# Hydrogen reduction of thick oxide suppressed by background water

**Problem.** An oxide-masked wafer is heated in hydrogen that carries background water. The hydrogen reduces the mask oxide by

$$\mathrm{SiO_2(s)+H_2(g)\rightleftharpoons SiO(g)+H_2O(g)}.$$

Find the equilibrium pressure of SiO as a function of the background water pressure, derive its dry and wet limits, and evaluate it at 1050 °C with 10 ppm of water.

## Premises and conventions

1. The gas is ideal and occupies a fixed volume $V$ at a uniform temperature $T$. It is in contact with the oxide.
2. The reaction above is the only one in the model. In particular, the oxide does not react with the silicon beneath it or in the mask windows.
3. The oxide is a pure solid, and its chemical potential is taken at its standard value $\mu^\circ_{\mathrm{SiO_2}}(T)$.
4. Before the reaction the gas contains water at pressure $w\ge 0$ and no SiO. Thus $w$ is the *background* water pressure, not the total water pressure at equilibrium.
5. The hydrogen pressure is held at $p>0$ by a supply of hydrogen. Step 6 removes this premise.
6. The oxide is thick: its amount exceeds the amount of SiO that the gas holds at equilibrium, so solid remains.

The standard pressure is $p^\circ$, and $x$ denotes the equilibrium pressure of SiO. The equilibrium constant $K$ is written with pressures, so it has the unit of pressure.

## Step 1. The equilibrium condition

At equilibrium, the chemical potentials of the products and of the reactants have equal sums:

$$\mu_{\mathrm{SiO}}+\mu_{\mathrm{H_2O}}=\mu^\circ_{\mathrm{SiO_2}}+\mu_{\mathrm{H_2}}.$$

For each ideal gas, $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$. Define the standard reaction Gibbs energy

$$\Delta G^\circ=\mu^\circ_{\mathrm{SiO}}+\mu^\circ_{\mathrm{H_2O}}-\mu^\circ_{\mathrm{SiO_2}}-\mu^\circ_{\mathrm{H_2}}.$$

Substitution gives

$$\Delta G^\circ+RT\ln\frac{p_{\mathrm{SiO}}\,p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}\,p^\circ}=0.$$

Two gas pressures stand in the numerator and one in the denominator, which leaves one factor $p^\circ$. Hence

$$\frac{p_{\mathrm{SiO}}\,p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}=K,\qquad K=p^\circ e^{-\Delta G^\circ/RT}. \tag{1}$$

The amount of oxide does not appear in (1), because the solid enters through its standard chemical potential alone.

## Step 2. The material balance

Each mole of oxide that reacts releases one mole of SiO and one mole of H₂O into the same volume at the same temperature. By the ideal gas law, both pressures therefore rise by the same amount. Since SiO starts from zero and water starts from $w$,

$$p_{\mathrm{SiO}}=x,\qquad p_{\mathrm{H_2O}}=w+x,\qquad p_{\mathrm{H_2}}=p.$$

Inserting these pressures in (1) yields

$$x(w+x)=Kp. \tag{2}$$

The gas holds $xV/RT$ moles of SiO at equilibrium. Premise 6 thus means that the amount of oxide exceeds $xV/RT$.

## Step 3. The physical root

Equation (2) is the quadratic $x^2+wx-Kp=0$. The product of its roots is $-Kp<0$, so the roots are real and have opposite signs. A pressure cannot be negative, and the positive root is

$$\boxed{x=\frac{-w+\sqrt{w^2+4Kp}}{2}} \tag{3}$$

The reaction also runs towards this root. When the SiO pressure has reached a value $\xi>0$, the reaction Gibbs energy is

$$\Delta G(\xi)=RT\ln\frac{\xi(w+\xi)}{Kp}.$$

The numerator increases with $\xi$ and equals $Kp$ at $\xi=x$. Hence $\Delta G<0$ for $\xi<x$, where oxide is reduced, and $\Delta G>0$ for $\xi>x$, where SiO and water form oxide again.

## Step 4. Suppression by water and its two limits

**Monotonic fall.** Differentiate (2) with respect to $w$ at fixed $K$ and $p$:

$$\frac{dx}{dw}(w+x)+x\left(1+\frac{dx}{dw}\right)=0
\quad\Longrightarrow\quad
\frac{dx}{dw}=-\frac{x}{w+2x}<0. \tag{4}$$

Every increase of the background water pressure lowers the equilibrium SiO pressure.

**Dry gas.** Write $s=\sqrt{Kp}$. At $w=0$, equation (3) gives $x=s$. For $w>0$, the inequality $\sqrt{w^2+4s^2}>2s$ in (3) gives $x>s-w/2$, while (4) gives $x<s$. Therefore

$$1-\frac{w}{2s}<\frac{x}{s}<1,$$

and $x\to\sqrt{Kp}$ as $w/s\to0$. In this limit the reaction itself supplies the water that opposes it.

**Wet gas.** For $w>0$, divide (2) by $wx$:

$$\frac{Kp/w}{x}=1+\frac{x}{w}. \tag{5}$$

The right side exceeds 1, so $x<Kp/w=s^2/w$. Using this bound on the right side of (5) gives

$$1<\frac{Kp/w}{x}<1+\frac{s^2}{w^2}.$$

As $w/s\to\infty$, both bounds tend to 1, and $x$ approaches $Kp/w$ in ratio. In this limit the background fixes the water pressure.

**The crossover.** The scale that separates the limits is $s$. To find the background water that halves the dry value, put $x=s/2$ in (2):

$$\frac{s}{2}\left(w_{1/2}+\frac{s}{2}\right)=s^2
\quad\Longrightarrow\quad
w_{1/2}=\frac{3}{2}\sqrt{Kp}. \tag{6}$$

**Oxide removed.** Each mole of SiO in the gas accounts for one mole of reduced oxide. A volume $V$ of equilibrated gas has therefore removed $xV/RT$ moles of oxide. At equal $T$, $V$ and $p$, background water multiplies this amount by the factor $x/s$ relative to dry gas.

## Step 5. Response to hydrogen pressure and temperature

Take the logarithm of (2) and differentiate at fixed $w$:

$$d\ln x+\frac{x}{w+x}\,d\ln x=d\ln K+d\ln p.$$

Collecting the terms on the left gives

$$d\ln x=m\,(d\ln K+d\ln p),\qquad m=\frac{w+x}{w+2x}. \tag{7}$$

In dry gas $m=1/2$. In the wet limit $x/w\to0$, so $m\to1$. The SiO pressure thus changes from a square-root dependence on hydrogen pressure to a linear one.

The van 't Hoff relation, $d\ln(K/p^\circ)/d(1/T)=-\Delta H^\circ/R$, turns (7) into a temperature slope at fixed $w$ and $p$:

$$\frac{d\ln x}{d(1/T)}=-m\,\frac{\Delta H^\circ}{R}.$$

The apparent enthalpy $m\,\Delta H^\circ$ is half the reaction enthalpy in dry gas and tends to the full reaction enthalpy in the wet limit.

## Step 6. A bound on the effect of hydrogen consumption

Now let the hydrogen start at $p$ and receive no further supply. Each mole of SiO consumes one mole of hydrogen, so the new equilibrium pressure $x_c>0$ satisfies

$$x_c(w+x_c)=K(p-x_c). \tag{8}$$

The right side is smaller than $Kp$, and the left side increases with $x_c$. Comparison with (2) gives $x_c<x$. Dividing (8) by (2) gives

$$\frac{x_c}{x}\,\frac{w+x_c}{w+x}=1-\frac{x_c}{p}.$$

The second factor on the left is less than 1. Hence $x_c/x>1-x_c/p>1-x/p$, or

$$0<1-\frac{x_c}{x}<\frac{x}{p}. \tag{9}$$

The fractional error made by holding the hydrogen pressure fixed is smaller than $x/p$.

## Numerical illustration

The feed is hydrogen with a water mole fraction $y$ of 10 ppm at a total pressure $P$ of 10⁵ Pa. The temperature is 1050 °C, or 1323.15 K. The standard pressure is 10⁵ Pa. The model uses an assumed standard reaction Gibbs energy of 270 kJ/mol at this temperature, so the results below belong to the model.

**Inputs to the formula.** The background water pressure is $w=yP$ = 1 Pa, and the hydrogen pressure is $p=(1-y)P$ = 99999.0 Pa. Equation (1) gives $K$ = 2.19 × 10⁻⁶ Pa.

**SiO pressure.** Equation (3) and its two limiting expressions give:

| Quantity | Pressure in Pa |
|---|---:|
| Dry gas, $\sqrt{Kp}$ | 0.468 |
| Wet-limit expression, $Kp/w$ | 0.219 |
| Full result, $x$ | 0.185 |

The full result lies below both limiting expressions, as Step 4 requires. The suppression factor is $x/\sqrt{Kp}$ = 0.395. The background water exceeds the halving pressure $w_{1/2}$ = 0.703 Pa from (6), which agrees with a suppression factor below one half.

The full result follows the dry value at low background water and bends over to the wet-limit expression at high background water, with half the dry value reached at $w_{1/2}$. The plot shows the SiO pressure from (3) and its two limiting expressions against $w$, at a fixed temperature of 1050 °C, a fixed hydrogen pressure of 99999.0 Pa and the assumed reaction Gibbs energy of 270 kJ/mol.

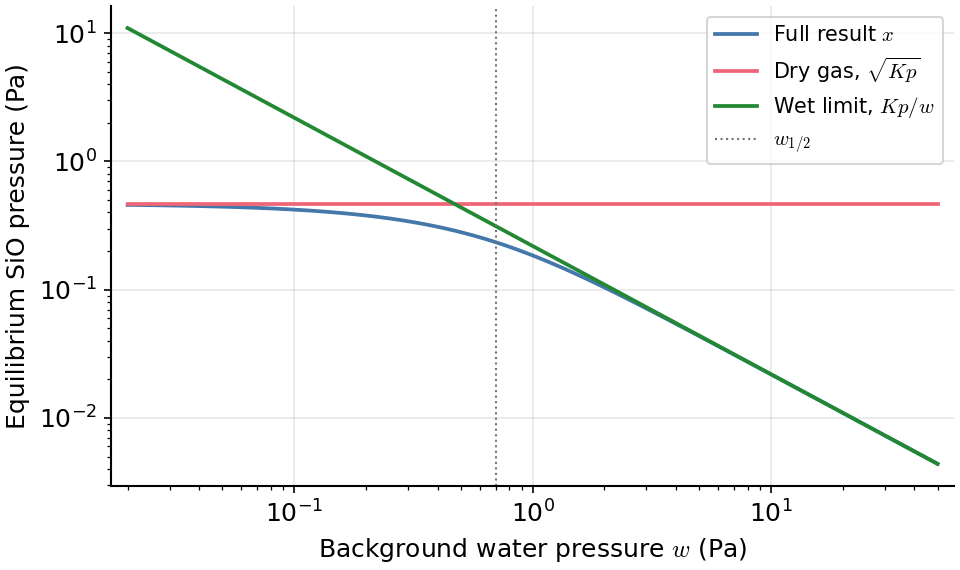

**Checks.** By (5), the wet-limit expression is too high by the fraction $x/w$ = 0.185. The exponent in (7) is $m$ = 0.865, between its dry and wet values. By (9), hydrogen consumption lowers $x$ by a fraction smaller than $x/p$ = 1.85 × 10⁻⁶.

**Answer.** In this model, 10 ppm of background water lowers the equilibrium SiO pressure over the mask oxide from 0.468 Pa to 0.185 Pa. The oxide removed per volume of equilibrated gas falls by the same factor.